# Dose excess at field edges and corners from a reflecting mask border

## Problem

Scanner fields are exposed side by side without gaps. On the mask the patterned area is surrounded by a border of relative reflectance $r$. A strip of this border is illuminated in each exposure, so that its image falls on the neighbouring fields. Find the extra dose near an edge and near a corner of a field, the resulting change in the width of a dark line, and the ratio of the change at a corner to that at an edge. Evaluate the results for an extreme-ultraviolet (EUV) mask with a thin Ta-based absorber.

## 1. Conventions and premises

All lengths are referred to the wafer: mask dimensions are divided by the reduction ratio of the projection optics. The coordinates $X,Y$ give the position in the field, and the local coordinate $x$ runs across one line of the pattern.

Dose is the energy per unit area that arrives at the wafer. The **clear-field dose** $D_0$ is the dose that one exposure delivers from a large clear area of the mask, that is, from the bare multilayer mirror. If $R_m$ is the intensity reflectance of the mirror and $R_b$ that of the border, the **relative reflectance** of the border is

$$
r=\frac{R_b}{R_m},\qquad 0<r<1 .
$$

A change of line width is counted as negative when the line becomes narrower.

**P1. Tiling.** The fields are rectangles of sides $L_x$ and $L_y$, centred at $(mL_x,\,nL_y)$ with integer $m$ and $n$. The field under study is $(0,0)$. It and its eight neighbours are exposed with the same mask and the same $D_0$.

**P2. Border.** Outside the patterned area the mask is uniform. Its relative reflectance $r$ is the same for all directions and polarisations in the illumination.

**P3. Illuminated window.** For a field centred at the origin, the illumination integrated over the scan is its full value multiplied by $g_x(X)\,g_y(Y)$, where

$$
g_x(X)=
\begin{cases}
1, & |X|\le L_x/2,\\
f\left(|X|-L_x/2\right), & |X|>L_x/2,
\end{cases}
\tag{1}
$$

and $g_y$ is defined in the same way with $L_y$. The profile $f(s)$ depends on the distance $s$ beyond the field boundary and lies between 0 and 1. It equals 1 in the fully lit strip $0\le s\le w_1$ and vanishes for $s>w$. The range between $w_1$ and $w$ is the half-shadow of the blades that limit the window. The reach $w$ is smaller than both $L_x/2$ and $L_y/2$.

**P4. Local imaging.** The optics are linear and scatter no light. The image at a point is taken to be that of an unbounded mask with the local structure, either uniform border or line pattern, multiplied by the local value of the window. Diffraction at the boundary between pattern and border is thereby left out of the model. The window is taken as constant across one line.

**P5. Sequential exposure and threshold resist.** The fields are exposed during separate time intervals. The resist responds to the sum of all doses received, and a line edge lies where this sum equals a fixed threshold $D_{\rm th}$. A dark line is a region in which the sum is below the threshold. The normalised threshold is $t=D_{\rm th}/D_0$.

**P6. Line image.** The field's own exposure gives the dose $D_0I(x)$ across a dark line. The function $I$ is even about the line centre $x=0$, has three continuous derivatives, and rises monotonically from the centre to the adjacent maximum. It crosses $t$ at $x_0=W_0/2$, where $W_0$ is the line width without any border light. The slope and the second derivative at this point are written

$$
S=I'(x_0)>0,\qquad K=I''(x_0).
$$

The lines that are compared at the interior, the edge and the corner have the same image $I(x)$.

## 2. Dose delivered by one border

**Step 1: the image of the border.** A uniform reflector turns each incident plane wave into one reflected plane wave and produces no other diffraction order. By P2 the wave reflected from the border is the wave reflected from a clear area multiplied by a complex factor of squared modulus $r$. The optics are linear, so the amplitude at the wafer is multiplied by the same factor and the intensity by $r$. Summing over the points of the source and integrating over the scan preserve this common factor.

With the window of P3, the exposure of field $(m,n)$ therefore delivers the dose

$$
D_{mn}(X,Y)=r\,D_0\;g_x(X-mL_x)\;g_y(Y-nL_y)
\tag{2}
$$

to a point that lies outside that field.

**Step 2: doses add.** Let $U_j(\tau)$ be the optical amplitude that exposure $j$ produces at a given wafer point at time $\tau$, normalised so that $|U_j|^2$ is the irradiance. The total dose is

$$
D=\int\Big|\sum_j U_j\Big|^2d\tau
=\sum_j\int|U_j|^2\,d\tau+\sum_{j\ne k}\int U_jU_k^{*}\,d\tau .
$$

By P5 no two exposures are on at the same time, so each product $U_jU_k^*$ with $j\ne k$ vanishes at every instant. The second sum is zero and the total is the sum of the separate doses. It contains no interference term proportional to $\sqrt r$, and it does not depend on the phase with which the border reflects.

A point of field $(0,0)$ lies outside the patterned area of every other field. Its total dose is thus

$$
D=D_0\,\big[I(x)+b(X,Y)\big],\qquad
b=\frac{1}{D_0}\sum_{(m,n)\ne(0,0)}D_{mn}.
\tag{3}
$$

The quantity $b$ is the **dose excess** relative to the clear-field dose. It is the same in the bright and dark parts of the local pattern, because it comes from other exposures.

## 3. Sum over the neighbouring fields

**Step 3: the sum in one direction.** The tiling and the window are symmetric under $X\to-X$ and $Y\to-Y$, so it suffices to take $0\le X\le L_x/2$ and $0\le Y\le L_y/2$. The distances from the point to the nearest boundaries are

$$
s_x=\frac{L_x}{2}-X,\qquad s_y=\frac{L_y}{2}-Y .
$$

Equation (1) gives the contribution of each column $m$ of fields.

- For $m=0$ the point lies within the column, and $g_x(X)=1$.
- For $m=1$ the distance beyond the boundary of that column is $(L_x-X)-L_x/2=s_x$, and $g_x(X-L_x)=f(s_x)$.
- For every other $m$ the distance is at least $L_x/2$. This exceeds $w$, and the contribution vanishes.

The same argument applies to the rows $n$. With the abbreviations $f_x=f(s_x)$ and $f_y=f(s_y)$,

$$
\sum_m g_x(X-mL_x)=1+f_x,\qquad
\sum_n g_y(Y-nL_y)=1+f_y .
\tag{4}
$$

**Step 4: the double sum.** Each term of equation (2) is a function of $m$ multiplied by a function of $n$. The sum of the window products over all pairs $(m,n)$ is therefore the product of the two sums in equation (4). The pair $(0,0)$ contributes 1 to this product and has to be removed, since the field's own exposure is already counted in $I(x)$. Hence

$$
\boxed{\,b=r\big[(1+f_x)(1+f_y)-1\big]=r\,\big(f_x+f_y+f_xf_y\big)\,}
\tag{5}
$$

The three terms belong to the neighbour across the boundary in $X$, the neighbour across the boundary in $Y$, and the diagonal neighbour.

**Step 5: interior, edge and corner.** A point is called *near an edge* if it lies in the fully lit strip along one boundary and beyond the reach $w$ of the others. It is called *near a corner* if it lies in the fully lit strips of two boundaries. Equation (5) then gives:

| Region | Condition | $f_x,\ f_y$ | Overlapping borders | $b$ |
|---|---|---|---|---|
| Interior | $s_x>w,\ s_y>w$ | 0, 0 | 0 | $0$ |
| Near an edge | $s_x\le w_1,\ s_y>w$ | 1, 0 | 1 | $r$ |
| Near an edge | $s_x>w,\ s_y\le w_1$ | 0, 1 | 1 | $r$ |
| Near a corner | $s_x\le w_1,\ s_y\le w_1$ | 1, 1 | 3 | $3r$ |

The first result is

$$
\boxed{\,b_{\rm edge}=r,\qquad b_{\rm corner}=3r\,}
\tag{6}
$$

Four fields meet at a corner. One of them prints the pattern there, and each of the other three adds the dose $rD_0$.

The derivatives $\partial b/\partial f_x=r(1+f_y)$ and $\partial b/\partial f_y=r(1+f_x)$ are positive, and neither $f_x$ nor $f_y$ exceeds 1. It follows that $3r$ is the largest excess anywhere in the field.

In the half-shadow, compare a point at distance $s$ from one boundary, far from the others, with a point at distance $s$ from two boundaries. Their excesses are $rf$ and $r(2f+f^2)$, with $f=f(s)$. For $f>0$ the ratio is $2+f$, which reaches 3 in the fully lit strip.

**Step 6: check by energy balance.** Define the effective width of the lit strip as

$$
w_e=\int_0^{w}f(s)\,ds .
$$

The integral of $1+f_x$ across the field is $L_x+2w_e$, since there is one strip on each side, and the integral of $1+f_y$ is $L_y+2w_e$. Integrating equation (5) over the field gives

$$
\iint b\,dX\,dY=r\big[(L_x+2w_e)(L_y+2w_e)-L_xL_y\big].
\tag{7}
$$

The integral of one window $g_xg_y$ over the whole plane is $(L_x+2w_e)(L_y+2w_e)$, and the part $L_xL_y$ of it covers the patterned area. The right side of equation (7), multiplied by $D_0$, is therefore the energy that one border sends out. Each field receives from its neighbours as much as it gives to them, as a periodic tiling requires.

For a sharp window, with $w_1=w=w_e$, this balance fixes the corner factor independently. Let the excess be $r$ in the four edge strips and $Mr$ in the four corner squares of side $w$. Then

$$
2w(L_x-2w)+2w(L_y-2w)+4Mw^2=2w(L_x+L_y)+4w^2 .
$$

The terms linear in $w$ cancel and leave $4M-8=4$, so that $M=3$.

## 4. Change in the width of a dark line

**Step 7: the edge condition.** By P4 the excess $b$ is constant across the line. By P5 and equation (3), the right-hand edge $x_e$ of the line satisfies

$$
I(x_e)+b=t .
\tag{8}
$$

Adding the background $b$ is thus equivalent to lowering the threshold from $t$ to $t-b$. Because $I$ rises monotonically from the centre, the edge moves inward, and a line of finite width remains as long as $b<t-I(0)$. Because $I$ is even, the left-hand edge moves inward by the same distance. The width is $W=2x_e$, and its change is

$$
\Delta W=2\,(x_e-x_0).
$$

**Step 8: expansion in the excess.** Since $S>0$, the implicit function theorem makes $x_e$ a function of $b$ with three continuous derivatives near $b=0$, and $x_e(0)=x_0$. The image $I(x)$ is held fixed in this expansion. Differentiating equation (8) with respect to $b$ gives

$$
I'(x_e)\,\frac{dx_e}{db}+1=0,\qquad\text{so}\qquad
\frac{dx_e}{db}=-\frac{1}{I'(x_e)} .
$$

A second differentiation gives

$$
\frac{d^2x_e}{db^2}=\frac{I''(x_e)}{I'(x_e)^2}\,\frac{dx_e}{db}
=-\frac{I''(x_e)}{I'(x_e)^3}.
$$

At $b=0$ these derivatives are $-1/S$ and $-K/S^3$. Taylor's theorem, with the factor 2 for the two edges, yields

$$
\Delta W=-\frac{2b}{S}-\frac{K}{S^3}\,b^2+O(b^3).
\tag{9}
$$

**Step 9: edge and corner to first order.** Inserting equation (6) into the linear term gives the second result:

$$
\boxed{\,\Delta W_{\rm edge}\simeq-\frac{2r}{S},\qquad
\Delta W_{\rm corner}\simeq-\frac{6r}{S}\simeq3\,\Delta W_{\rm edge}\,}
\tag{10}
$$

The dark line narrows in both places. The slope cancels from the ratio, so the first-order factor 3 holds for every image that satisfies P6.

The normalised image log-slope is defined as $N=W_0\,I'(x_0)/I(x_0)=W_0S/t$. In terms of it the linear term of equation (9) reads

$$
\frac{\Delta W}{W_0}\simeq-\frac{2}{N}\,\frac{b}{t}.
\tag{11}
$$

Here $b/t=bD_0/D_{\rm th}$ is the extra dose expressed as a fraction of the threshold dose.

**Step 10: the next order of the ratio.** Equation (9) can be factored as

$$
\Delta W=-\frac{2b}{S}\left[1+\frac{Kb}{2S^2}+O(b^2)\right].
$$

Put $b=3r$ in the numerator and $b=r$ in the denominator of the ratio, and expand the denominator:

$$
\frac{\Delta W_{\rm corner}}{\Delta W_{\rm edge}}
=3\,\frac{1+\dfrac{3Kr}{2S^2}+O(r^2)}{1+\dfrac{Kr}{2S^2}+O(r^2)}
=3\left[1+\frac{K}{S^2}\,r+O(r^2)\right].
\tag{12}
$$

For sufficiently small $r$ the ratio lies above 3 if $K>0$ and below 3 if $K<0$. If the nominal edge is at an inflection point of the image, the correction linear in $r$ vanishes.

**Step 11: effect of a common change of dose.** Let the dose of every exposure be multiplied by $1+\varepsilon$, with $t$ still referred to the original $D_0$. The edge condition becomes $(1+\varepsilon)\,[I(x_e)+b]=t$. To first order in $\varepsilon$ and $b$ this is $I(x_e)=t-(b+\varepsilon t)$, which is equation (8) with $b$ replaced by $b+\varepsilon t$. Hence

$$
\Delta W\simeq-\frac{2\,(b+\varepsilon t)}{S}.
$$

The term in $\varepsilon$ is the same at the interior, the edge and the corner. To first order, a common change of dose therefore leaves the difference $-6r/S$ between corner and interior unchanged.

## 5. A line image in closed form

A value of $S$ requires a definite image, which two further premises supply.

**P7. Thin mask.** The pattern consists of equal lines and spaces of pitch $p$. Relative to the clear mirror, its amplitude reflection coefficient is $a=\sqrt{r_a}\,e^{i\varphi}$ on the absorber, $|x|<p/4$, and 1 on the rest of the period. The absorber's relative reflectance $r_a<1$ and its phase $\varphi$ are independent of the direction of illumination.

**P8. Two-beam imaging.** The imaging is scalar, in focus and free of aberrations, at wavelength $\lambda$ and numerical aperture $\mathrm{NA}$. Spatial frequencies of magnitude below $\mathrm{NA}/\lambda$, measured from the chief ray, pass with equal weight, and the others are blocked. The source consists of two mutually incoherent points of equal strength that illuminate the mask at the spatial frequencies $\pm1/(2p)$. The pitch satisfies

$$
\frac{\lambda}{2\,\mathrm{NA}}<p<\frac{3\lambda}{2\,\mathrm{NA}} .
\tag{13}
$$

**Step 12: diffraction orders.** The reflection coefficient equals 1 plus the amount $a-1$ on the absorber. Its Fourier coefficients of orders $0$ and $\pm1$ are

$$
c_0=1+\frac{a-1}{2}=\frac{1+a}{2},\qquad
c_{\pm1}=\frac{a-1}{p}\int_{-p/4}^{p/4}e^{\mp2\pi ix/p}\,dx=-\frac{1-a}{\pi}.
$$

For the source point at $-1/(2p)$, order $l$ leaves the mask at the frequency $(l-\tfrac12)/p$. Orders 0 and 1 have frequencies of magnitude $1/(2p)$, and all others have at least $3/(2p)$. By condition (13), orders 0 and 1 pass and the rest are blocked. For the other source point, orders 0 and $-1$ pass. A clear mask has $c_0=1$ and no other order, so it gives unit intensity, in agreement with the normalisation to $D_0$.

**Step 13: the image.** Write $\theta=2\pi x/p$. The mean of the two intensities is

$$
I=\tfrac12\left|c_0+c_1e^{i\theta}\right|^2+\tfrac12\left|c_0+c_1e^{-i\theta}\right|^2
=|c_0|^2+|c_1|^2+2\,\mathrm{Re}(c_0c_1^*)\cos\theta ,
$$

because the terms in $\sin\theta$ have opposite signs for the two source points. The product $(1+a)(1-a^*)=1-r_a+(a-a^*)$ has the real part $1-r_a$, so that $2\,\mathrm{Re}(c_0c_1^*)=-(1-r_a)/\pi$. Also $|1\pm a|^2=1+r_a\pm2\sqrt{r_a}\cos\varphi$. The image is therefore

$$
I(x)=A-B\cos\frac{2\pi x}{p},
\tag{14}
$$

with

$$
A=(1+r_a)\left(\frac14+\frac1{\pi^2}\right)+2\sqrt{r_a}\,\cos\varphi\left(\frac14-\frac1{\pi^2}\right),
\qquad
B=\frac{1-r_a}{\pi}.
\tag{15}
$$

This image is even and rises monotonically from $x=0$ to $x=p/2$, as P6 requires.

**Step 14: the width change.** Choose $D_0$ so that interior lines print at $W_0=p/2$. The nominal edge is then $x_0=p/4$, where the cosine vanishes, and

$$
t=A,\qquad S=\frac{2\pi B}{p}=\frac{2(1-r_a)}{p},\qquad K=0 .
\tag{16}
$$

Equation (8) becomes $B\cos(\pi W/p)=b$. With $W=p/2+\Delta W$ the cosine equals $-\sin(\pi\,\Delta W/p)$, and so

$$
\Delta W=-\frac{p}{\pi}\arcsin\frac{b}{B},\qquad 0\le b<B .
\tag{17}
$$

The linear term of this expression is

$$
\Delta W\simeq-\frac{p\,b}{\pi B}=-\frac{p\,b}{1-r_a},
\tag{18}
$$

which equals $-2b/S$, in agreement with equation (9). The phase $\varphi$ enters $A$ and hence the required dose $D_0=D_{\rm th}/A$, but it is absent from equations (17) and (18). As $b$ approaches $B$ the width tends to zero, so lines survive at a corner if $3r<B$.

**Step 15: the ratio and a bound on the border reflectance.** Put $u=r/B$ and use $\arcsin u=u+u^3/6+O(u^5)$. Then

$$
\frac{\Delta W_{\rm corner}}{\Delta W_{\rm edge}}
=\frac{\arcsin3u}{\arcsin u}
=3\,\frac{1+\tfrac32u^2+O(u^4)}{1+\tfrac16u^2+O(u^4)}
=3\left[1+\tfrac43u^2+O(u^4)\right].
\tag{19}
$$

There is no term linear in $u$, as equation (12) requires for $K=0$.

The magnitude of $\Delta W$ in equation (17) grows with $b$, and the largest $b$ in the field is $3r$. For a tolerance $\delta<p/2$, the condition $|\Delta W|\le\delta$ therefore holds throughout the field if

$$
r\le r_{\max}=\frac{B}{3}\,\sin\frac{\pi\delta}{p}.
\tag{20}
$$

## 6. Numerical illustration

**Data.** An EUV mask carries a Ta-based absorber of given thickness 50 nm and given relative reflectance 3 percent. The same absorber forms the lines and covers the border, so $r_a=r$. Under P2 and P7 the thickness acts through the reflectance and the phase and does not appear separately.

The following parameters are assumed for a model scanner, pattern and resist, and the results that depend on them are those of this model.

- The wavelength is 13.5 nm and the numerical aperture is 0.33.
- The pitch is 32 nm, and the absorber phase is given by $\varphi/\pi$ = 1.
- The threshold dose is 20 mJ/cm².
- The field measures 26 mm by 33 mm.
- The border is fully lit out to $w_1$ = 0.1 mm, and $f$ falls linearly to zero at $w$ = 0.3 mm.
- The tolerance on the line width is $\delta$ = 0.5 nm.

**Conditions.** The reach $w$ is less than half of either side of the field, as P3 requires. Condition (13) asks for a pitch between 20.5 nm and 61.4 nm, which the assumed pitch satisfies.

**Image.** Equations (15) and (16) give $A=t$ = 0.310, $B$ = 0.309 and a slope $S$ of 0.0606 per nm. The nominal width is $W_0$ = 16 nm, and the normalised image log-slope is $N$ = 3.13. The clear-field dose is $D_0=D_{\rm th}/t$ = 64.4 mJ/cm². The corner excess $3r$ = 0.0900 is less than $B$, so equation (17) applies throughout the field.

**Doses and widths.**

| Quantity | Near an edge | Near a corner |
|---|---|---|
| Excess $b$, percent of $D_0$, equation (6) | 3.0 | 9.0 |
| Extra dose $bD_0$, mJ/cm² | 1.93 | 5.80 |
| Excess $b/t$, percent of $D_{\rm th}$ | 9.67 | 29.0 |
| First-order $\Delta W/W_0$, percent, equation (11) | −6.19 | −18.6 |
| First-order $\Delta W$, nm, equation (18) | -0.990 | -2.969 |
| Closed-form $\Delta W$, nm, equation (17) | -0.991 | -3.013 |
| Printed width $W_0+\Delta W$ from equation (17), nm | 15.01 | 12.99 |

For the linear half-shadow the effective width is $w_e=(w_1+w)/2$ = 0.20 mm. Equation (7), divided by the field area, gives a mean excess of 0.0831 percent of $D_0$, compared with 9.0 percent near a corner.

**Ratio.** With $u$ = 0.0972, the closed form in equation (19) gives a corner-to-edge ratio of 3.039, and its expansion through $u^2$ gives 3.038. The first-order value 3 thus needs a correction of 1.3 percent in this model.

The border reflectance $r$ is varied in the figure, which shows the narrowing near an edge and near a corner from equations (17) and (10), with the pattern held at $r_a$ = 3 percent and $p$ = 32 nm. On the logarithmic axes the two cases run parallel, a factor of 3 apart, until the corner curve rises above its first-order line as $3r$ approaches $B$. The corner reaches the tolerance $\delta$ = 0.5 nm first, at $r_{\max}$ = 0.505 percent, well below the given 3 percent.

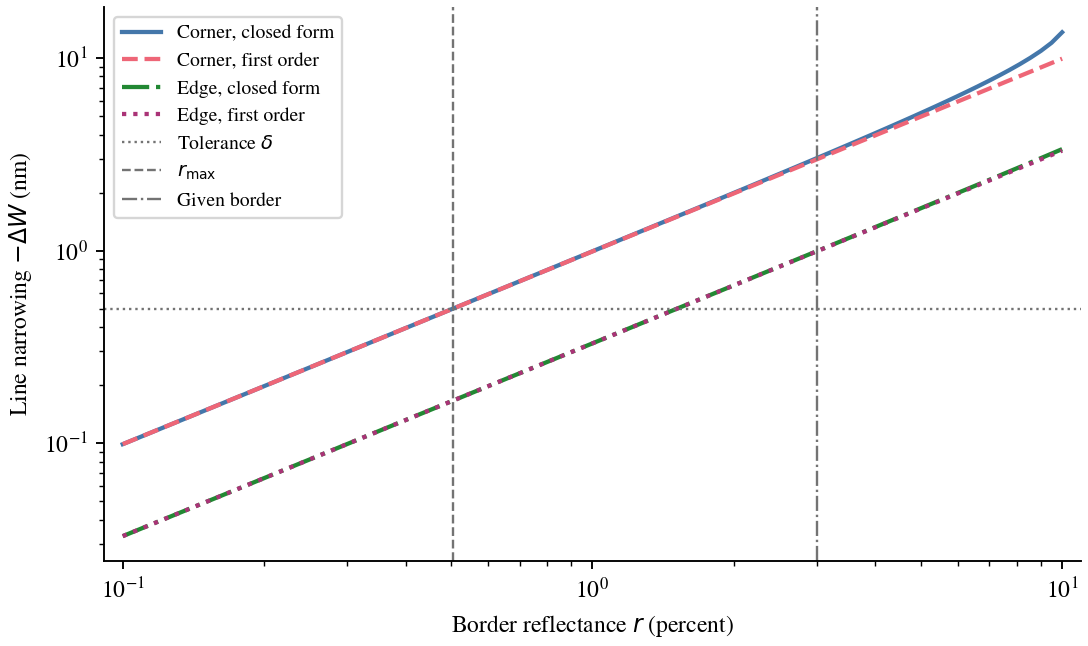

**Result.** The border adds 3.0 percent of the clear-field dose near an edge and 9.0 percent near a corner. The model's dark lines, nominally 16 nm wide, narrow by 0.99 nm and 3.01 nm respectively, and both changes exceed the assumed tolerance. With the absorber of the pattern left unchanged, equation (20) shows that the tolerance is met throughout the field if the relative reflectance of the border is lowered by a factor of 5.94, to $r_{\max}$ = 0.505 percent.